SOFT-POTENTIAL MODEL: THE ω⁴ DENSITY OF QUASI-LOCALISED MODES

**Statement**

A glass contains independent soft modes. Each has one dimensionless coordinate x and the potential

V(x) = W(D₁x + D₂x² + x⁴).

The number of modes per volume in dD₁dD₂ is P_s dD₁dD₂, with P_s constant. Then:

(a) For E ≫ W the modes are quasi-harmonic vibrations with density per volume and energy
g_v(E) = (P_s/8W)(E/W)⁴, where E = ħω.

(b) For E ≪ W there are tunnelling states with density
g_t(E) = 4J(E)P_s/W, where J varies logarithmically slowly with E.

(c) With J taken as constant and Debye phonons added, the two limits join as C = aT + bT³ + cT⁵. C/T³ then has its minimum at
kT_min = W(7J/π⁴)^(1/4).

(d) Resonant absorption by the vibrations damps sound at a rate proportional to ω⁴.

**Premises and conventions**

The length unit of x is chosen so that the kinetic energy is −W d²/dx². For mass M and a quartic term Au⁴ in the displacement u = ℓx, this requires Aℓ⁴ = ħ²/(2Mℓ²) = W, which fixes ℓ and W. A shift of origin has removed the cubic term. M and A, and hence W, are taken equal for all modes. A vibration is counted about the absolute minimum of its potential. C is the heat capacity per volume, and k is Boltzmann's constant.

**Proof of (a)**

Let x₀ be the absolute minimum and define κ = D₂ + 6x₀². The condition V′(x₀) = 0 gives D₁ = −2D₂x₀ − 4x₀³. Inserting this and writing x = x₀ + y,

V(x₀ + y) − V(x₀) = W y²(κ + 4x₀y + y²).

The minimum is absolute if the bracket is nowhere negative. Its discriminant 16x₀² − 4κ must therefore not be positive:

|x₀| ≤ √κ/2.

The harmonic part W(−d²/dy² + κy²) has levels W√κ(2n + 1), so E = 2W√κ. Put y = κ^(−1/4)q. In units of W√κ, the cubic and quartic terms have coefficients 4x₀κ^(−5/4) and κ^(−3/2). The first is at most 2κ^(−3/4) in magnitude, so both vanish as E/W → ∞.

Now change variables from (D₁, D₂) to (x₀, κ). At fixed D₂, |dD₁/dx₀| = 2D₂ + 12x₀² = 2κ. At fixed x₀, dD₂ = dκ. Hence the number of modes in dx₀dκ is 2κP_s dx₀dκ. The allowed interval of x₀ has length √κ, so

g_v(E) = P_s · 2κ · √κ · dκ/dE.

With κ = E²/(4W²) the factors are 2κ = E²/(2W²), √κ = E/(2W) and dκ/dE = E/(2W²). Their product gives g_v = P_sE⁴/(8W⁵), which is (a).

**Proof of (b)**

For D₂ < 0 write D₂ = −2b². At D₁ = 0 the potential is W(x² − b²)² up to a constant, with minima at x = ±b. Near each minimum κ = 4b², so the local ground level is 2bW.

*Tunnel splitting.* Let φ be the normalised state localised in the right-hand well. Write φ = exp(−F₀ − F₁) between the wells. For large b, the Schrödinger equation gives order by order

F₀′ = −(b² − x²), F₁′ = (2x − 2b)/(2F₀′) = 1/(b + x).

Near x = b this joins the oscillator state (2b/π)^(1/4) exp[−b(x − b)²]. Therefore

φ(0) = 2(2b/π)^(1/4) exp(−2b³/3), φ′(0) = b²φ(0) to leading order.

The even and odd states are [φ(x) ± φ(−x)]/√2. Multiply the equation of each by φ, subtract the equation of φ multiplied by that state, and integrate over x > 0. The levels shift by ∓2Wφ(0)φ′(0), so the splitting is

Δ₀(b) = 4Wφ(0)φ′(0) = 16W√(2/π) b^(5/2) exp(−4b³/3).

*Density.* A small D₁ separates the two minima by Δ = 2bWD₁. The two-level energy is E = √(Δ² + Δ₀²). Pairs with b > b_c are taken not to exchange during the measurement and are left out of g_t. Since |dD₂| = 4b db and both signs of D₁ contribute,

g_t(E) = P_s ∫ 4b db · (1/(bW)) · E/√(E² − Δ₀²) = (4P_s/W) J(E),

J(E) = ∫ db/√(1 − Δ₀²/E²), from b_m to b_c,

where Δ₀(b_m) = E on the branch on which Δ₀ falls with b.

Near b_m, Δ₀/E = exp(−s) with s = λ(b − b_m) and λ = 4b_m² − 5/(2b_m). The integral of 1/√(1 − exp(−2s)) − 1 over s from 0 to ∞ is ln 2. Hence, for Δ₀(b_c) ≪ E ≪ W,

J ≈ b_c − b_m + (ln 2)/λ.

To leading order in 1/λ, dJ/d ln E = 1/λ, so d ln g_t/d ln E = 1/(λJ). This is small when λJ ≫ 1, which is the sense in which g_t is nearly constant.

**Proof of (c)**

A two-level state has mean energy E/(exp(E/kT) + 1). With constant J and z = E/kT,

C_t = k²T g_t ∫ z²eᶻ/(eᶻ + 1)² dz = (π²/6)k²T g_t,

so a = (2π²/3)Jk²P_s/W.

A vibration has mean thermal energy E/(exp(E/kT) − 1). For kT ≫ W,

C_v = (kP_s/8)(kT/W)⁵ ∫ z⁶eᶻ/(eᶻ − 1)² dz.

The integral, from 0 to ∞, is 6! ζ(6) = 16π⁶/21. Thus c = (2π⁶/21)kP_s(k/W)⁵. Debye phonons supply bT³ at temperatures far below their Debye temperature.

The sum of the limiting laws is used as the interpolation between them. It gives

C/T³ = a/T² + b + cT².

Setting the derivative −2a/T³ + 2cT to zero gives T_min⁴ = a/c. Since the second derivative is positive, this is a minimum. Substitution gives (kT_min/W)⁴ = 7J/π⁴. The phonon term b raises the curve but does not move the minimum.

**Proof of (d)**

Let a strain e(t) = e₀ cos ωt couple to each soft mode through Λx e(t), with the same Λ for all modes. For a harmonic mode the squared matrix element of x between levels n and n + 1 is (n + 1)/(2√κ) = (n + 1)W/E. Upward transitions from level n carry the factor n + 1 and downward ones the factor n, so the net factor is 1 at every temperature. Fermi's golden rule gives the absorbed power per volume

ħω · (2π/ħ)(Λe₀/2)² (W/ħω) g_v(ħω) = (π/2ħ)Λ²e₀²W g_v(ħω).

A sound wave of speed v in a medium of density ρ has energy density ρv²e₀²/2. Dividing, the energy damping rate is

Γ = πΛ²W g_v(ħω)/(ħρv²) = [πΛ²P_s/(8ħρv²)](ħω/W)⁴.

For constant v the inverse mean free path Γ/v also varies as ω⁴. This holds for ħω ≫ W.

**Numerical illustration**

Take an assumed W/k = 1 K and an assumed tunnelling cut-off b_c = 2.5. The smallest splitting retained is then Δ₀(b_c) = 1.1 × 10⁻⁷ W.

Evaluate J at the reference energy E = 0.1 W. The condition Δ₀(b_m) = E gives b_m = 1.66, and then λ = 9.54 and J = 0.911. The logarithmic slope of g_t is 1/(λJ) = 0.12. The minimum of C/T³ lies at

T_min = (W/k)(7J/π⁴)^(1/4) = 0.51 K.

At the lower reference energy E = 0.01 W, J becomes 0.685 and T_min becomes 0.47 K. The fourth root makes the relative change of T_min smaller than that of J. In this model the minimum of the interpolated C/T³ is therefore at a temperature of order W/k, and P_s is not needed to locate it.

Temperature, in units of W/k, is varied in the plot of C/T³, with J fixed at 0.911 and the constant phonon term b left out. The falling tunnelling term and the rising vibrational term cross at kT/W = 0.51, and their sum has its minimum at the same temperature.

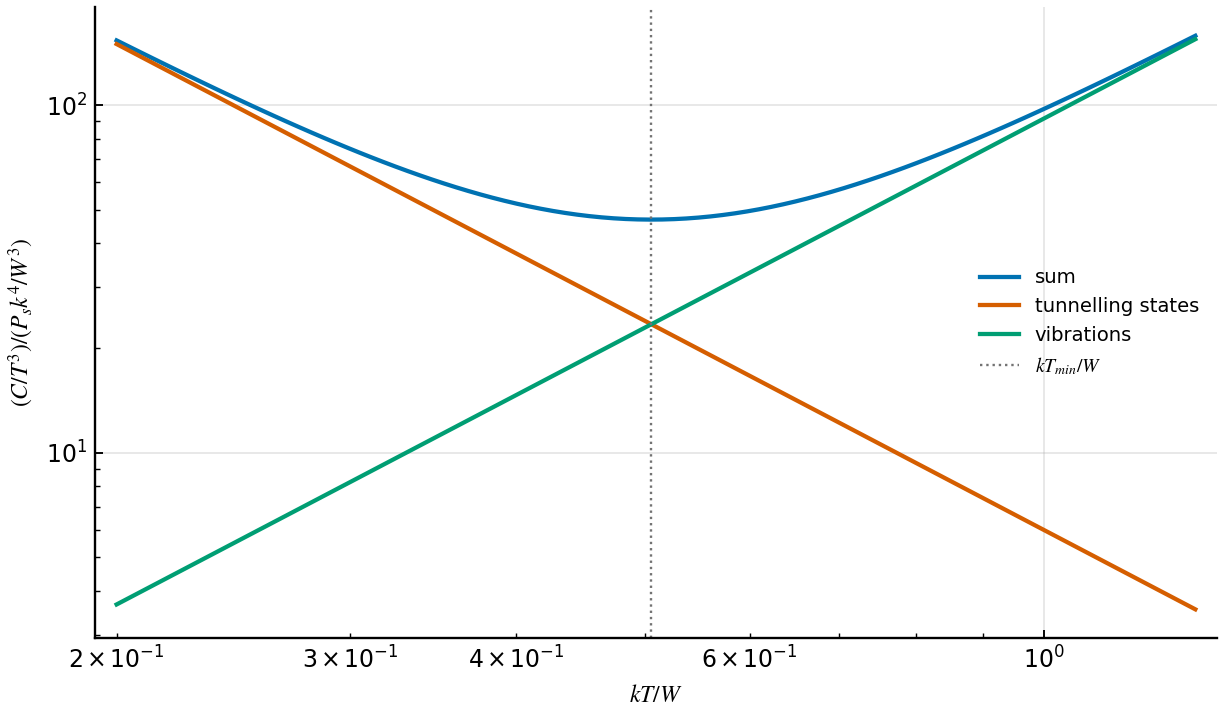

